\section{Coarsening of vacancy islands by diffusion and coalescence}

\subsection{Problem}

A vacancy island is a compact region, one atomic layer deep, from which $s$ neighbouring surface atoms are missing. Consider such islands on a model Ag(111) terrace held at 300~K. The islands perform independent Brownian motion, and two islands that touch merge into one. The data below are constructed for this model and are not measured properties of silver.

\begin{itemize}
\item A square frame of side $L=300$~nm initially holds $n_0=450$ islands.
\item The vacancy islands cover the fraction $\theta=0.1$ of the terrace.
\item Islands of radius $R_1=2$~nm have the diffusion coefficient $D_1=0.045$~nm$^2$/s. Islands of radius $R_2=6$~nm have $D_2=0.005$~nm$^2$/s.
\item The nearest-neighbour distance in the hexagonal surface layer has the assumed value $d=0.29$~nm.
\item The dimensionless capture number has the assumed constant value $\kappa=6$.
\end{itemize}

The diffusion coefficient is defined by $\langle|\Delta\mathbf r|^2\rangle=4Dt$ for the displacement of an island's centre. The following premises hold throughout.

\begin{enumerate}
\item Islands exchange no atoms with one another or with steps, and no atoms are deposited. Merging conserves the number of missing atoms, so $\theta$ is fixed.
\item A merged island becomes circular at once.
\item The diffusion coefficient follows $D(s)=c\,s^{-q}$ at all sizes present, with constants $c>0$ and $q\ge 0$.
\item Islands are distributed without spatial correlations. The constant $\kappa$ discards any logarithmic dependence of capture on density or time.
\end{enumerate}

\noindent Tasks:
\begin{enumerate}
\item[(a)] Derive the island density $N(t)$ and the island radius $R(t)$, with their long-time exponents.
\item[(b)] Find $q$ and the time constant of the coarsening.
\item[(c)] Find the number of islands in the frame and their radius after $t_1=7200$~s.
\item[(d)] Find the time at which the radius reaches 5~nm.
\item[(e)] Find the value of $q$ that would be inferred if the logarithmic slope of $N(t)$ at $t_1$ were taken for the long-time exponent.
\item[(f)] Determine how a spread of island sizes changes the result.
\end{enumerate}

\subsection{Solution}

\paragraph{(a) Density and radius.}
Let $n_i$ be the number of islands of size $i$ per unit area, and let $N=\sum_i n_i$. The displacements of two independent islands have additive variances, so their relative motion has the diffusion coefficient $D_i+D_j$. The capture number is defined such that the number of merging events per unit area and time is
\begin{equation}
J=\frac12\sum_{i,j}\kappa\,(D_i+D_j)\,n_i n_j
=\kappa N\sum_i D_i n_i .
\label{eq:events}
\end{equation}
The factor $1/2$ prevents each pair from being counted twice. Every event replaces two islands by one, hence $dN/dt=-J$.

Now close the equation by giving every island the mean size $\bar s$. Part (f) removes this closure. Equation~\eqref{eq:events} then yields
\begin{equation}
\frac{dN}{dt}=-\kappa\,D(\bar s)\,N^2 .
\label{eq:rate}
\end{equation}
One site of the hexagonal layer occupies the area $A_1=\sqrt3\,d^2/2$. Conservation of missing atoms gives
\begin{equation}
\bar s=\frac{\theta}{A_1N},\qquad
R=\sqrt{\frac{A_1\bar s}{\pi}}=\sqrt{\frac{\theta}{\pi N}} .
\label{eq:size}
\end{equation}
At fixed $\theta$ the mean size is inversely proportional to $N$. With the initial values $N_0$ and $D_0=D(\bar s_0)$, premise 3 therefore gives $D(\bar s)=D_0(N/N_0)^q$, and Eq.~\eqref{eq:rate} becomes
\begin{equation}
\frac{dN}{dt}=-\kappa D_0N_0^{-q}N^{2+q}.
\end{equation}
Separation of variables and integration from $N_0$ to $N$ give
\begin{equation}
N^{-(1+q)}-N_0^{-(1+q)}=(1+q)\,\kappa D_0N_0^{-q}\,t .
\end{equation}
Multiplication by $N_0^{1+q}$ leads to
\begin{equation}
N(t)=N_0\left(1+\frac{t}{\tau}\right)^{-1/(1+q)},\qquad
\tau=\frac{1}{(1+q)\,\kappa D_0N_0},
\label{eq:N}
\end{equation}
and Eq.~\eqref{eq:size} then gives
\begin{equation}
R(t)=R_0\left(1+\frac{t}{\tau}\right)^{1/(2+2q)} .
\label{eq:R}
\end{equation}
For $t\gg\tau$ these laws become
\begin{equation}
N\propto t^{-1/(1+q)},\qquad R\propto t^{1/(2+2q)} .
\label{eq:powers}
\end{equation}
The prefactor follows from $D_0=c\,(A_1N_0/\theta)^q$:
\begin{equation}
N(t)\simeq\left[\frac{(\theta/A_1)^q}{(1+q)\,\kappa c\,t}\right]^{1/(1+q)} .
\end{equation}
The initial density has cancelled. At fixed coverage, two terraces that start with different island densities thus approach the same density.

The case $q=0$ checks the counting factors without the equal-size closure. Start with equal islands and let $n_k$ be the density of islands formed from $k$ of them. Gain and loss by merging give
\begin{equation}
\frac{dn_k}{dt}=\kappa D_0\sum_{i=1}^{k-1}n_i n_{k-i}-2\kappa D_0Nn_k .
\end{equation}
With $w=\kappa D_0N_0t$, the solution is
\begin{equation}
n_k=N_0\,\frac{w^{k-1}}{(1+w)^{k+1}} .
\end{equation}
Indeed, both sides of the rate equation equal $\kappa D_0N_0^2\,w^{k-2}(k-1-2w)/(1+w)^{k+2}$. Summing the geometric series over $k$ gives $N=N_0/(1+w)$, which is Eq.~\eqref{eq:N} at $q=0$.

\paragraph{(b) Size exponent and time constant.}
Since $s\propto R^2$, the diffusion coefficient varies as $R^{-2q}$. The two readings give
\begin{equation}
q=\frac{\ln(D_1/D_2)}{2\ln(R_2/R_1)}=1 .
\end{equation}
The long-time exponents are therefore $-1/2$ for the density and $1/4$ for the radius.

The initial density is $N_0=n_0/L^2=0.00500$~nm$^{-2}$. Equation~\eqref{eq:size} gives the initial radius
\begin{equation}
R_0=\sqrt{\frac{0.1}{\pi\times 0.00500\ \mathrm{nm^{-2}}}}
=2.52\ \mathrm{nm}.
\end{equation}
The diffusion coefficient at this radius is
\begin{equation}
D_0=D_1\left(\frac{R_1}{R_0}\right)^{2q}
=0.0283\ \mathrm{nm^2/s}.
\end{equation}
The product $\kappa D_0N_0$ has the unit $(\mathrm{nm^2/s})\,\mathrm{nm^{-2}}=\mathrm{s^{-1}}$, so Eq.~\eqref{eq:N} gives
\begin{equation}
\tau=\frac{1}{(1+q)\,\kappa D_0N_0}=589\ \mathrm{s}.
\end{equation}

\paragraph{(c) State after the waiting time.}
The ratio $t_1/\tau$ is 12.2. Equations~\eqref{eq:size}, \eqref{eq:N} and \eqref{eq:R}, with $A_1=0.0728$~nm$^2$, give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $t=0$ & $t=t_1$\\
\hline
Islands in the frame, $NL^2$ & 450 & 124\\
Density $N$ (nm$^{-2}$) & 0.00500 & 0.00138\\
Radius $R$ (nm) & 2.52 & 4.81\\
Missing atoms per island, $\bar s$ & 275 & 998\\
\hline
\end{tabular}
\end{center}

Each merging event removes one island. The mean number of events per frame area up to $t_1$ is thus $(N_0-N)L^2=326$. Both radii lie between $R_1$ and $R_2$, so the diffusion coefficients used are interpolated between the two readings.

The curves for different initial island numbers draw together as time passes, and each approaches the common long-time power law from below. Plotted is the number of islands in the frame, $NL^2$, against time for $n_0=700$, 450 and 200, with the coverage $\theta=0.1$, the frame side $L=300$~nm, the capture number $\kappa=6$ and the two diffusion readings held fixed.

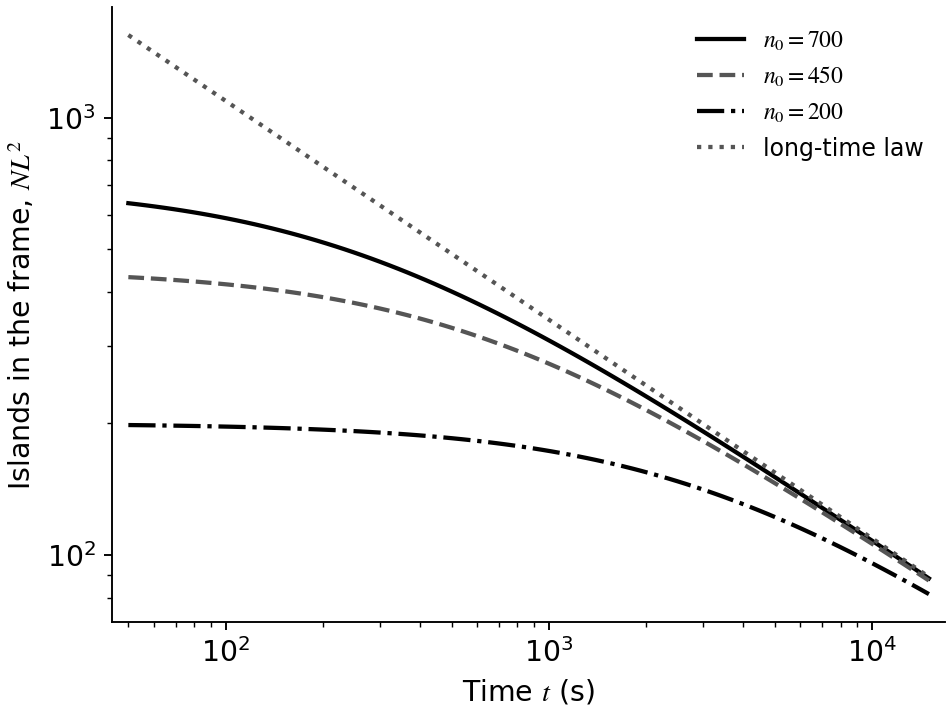

\paragraph{(d) Time to reach a chosen radius.}
Solving Eq.~\eqref{eq:R} for the time gives
\begin{equation}
t=\tau\left[\left(\frac{R}{R_0}\right)^{2+2q}-1\right].
\end{equation}
For $R=5$~nm the result is $t=8500$~s.

\paragraph{(e) Exponent read at a finite time.}
The magnitude of the logarithmic slope of Eq.~\eqref{eq:N} is
\begin{equation}
b(t)=-\frac{d\ln N}{d\ln t}=\frac{1}{1+q}\,\frac{t}{t+\tau},
\end{equation}
which tends to $1/(1+q)$ from below. At $t_1$ it equals 0.462. Setting $b=1/(1+q_{\mathrm{app}})$ yields the apparent size exponent
\begin{equation}
q_{\mathrm{app}}=q+(1+q)\frac{\tau}{t}.
\end{equation}
At $t_1$ this is $q_{\mathrm{app}}=1.16$, above the value 1 contained in the model. Plotting $N^{-(1+q)}$ against $t$ avoids the shift, because Eq.~\eqref{eq:N} makes that plot a straight line from $t=0$ onward.

\paragraph{(f) Spread of island sizes.}
Replace the equal-size closure by the premise that the size distribution keeps its shape:
\begin{equation}
n_s=\frac{N}{\bar s}\,f\!\left(\frac{s}{\bar s}\right),\qquad
\int_0^\infty f\,dx=\int_0^\infty xf\,dx=1 ,
\end{equation}
where $s$ is treated as continuous. Equation~\eqref{eq:events} now gives
\begin{equation}
\frac{dN}{dt}=-m\,\kappa D(\bar s)N^2,\qquad
m=\int_0^\infty x^{-q}f(x)\,dx ,
\end{equation}
provided that this integral is finite. The constant $m$ replaces $\tau$ by $\tau/m$ and leaves the exponent of $N$ unchanged. The number-averaged radius is
\begin{equation}
\langle R\rangle=\mu\sqrt{\frac{\theta}{\pi N}},\qquad
\mu=\int_0^\infty x^{1/2}f(x)\,dx .
\end{equation}
Since $\mu$ is also constant, $\langle R\rangle$ grows with the exponent $1/(2+2q)$ as well.

For $q>0$ the function $x^{-q}$ is convex, and the mean of $x$ is 1. Jensen's inequality then gives $m\ge1$: at equal $\kappa$, $\theta$ and $N_0$, a spread of sizes shortens the time constant. As an assumed trial shape, take $f=4x\,e^{-2x}$. For $q=1$ it gives $m=2$ and $\mu=0.940$. The frame then holds 89.2 islands at $t_1$ instead of 124, and the number-averaged radius is 5.33~nm.

\paragraph{Result.}
Under the stated premises, coarsening by island diffusion and coalescence at fixed coverage obeys $N\propto t^{-1/(1+q)}$ and $R\propto t^{1/(2+2q)}$ at long times. In the equal-size model at 300~K, the radius grows from 2.52~nm to 4.81~nm in 7200~s, while the number of islands in the frame falls from 450 to 124.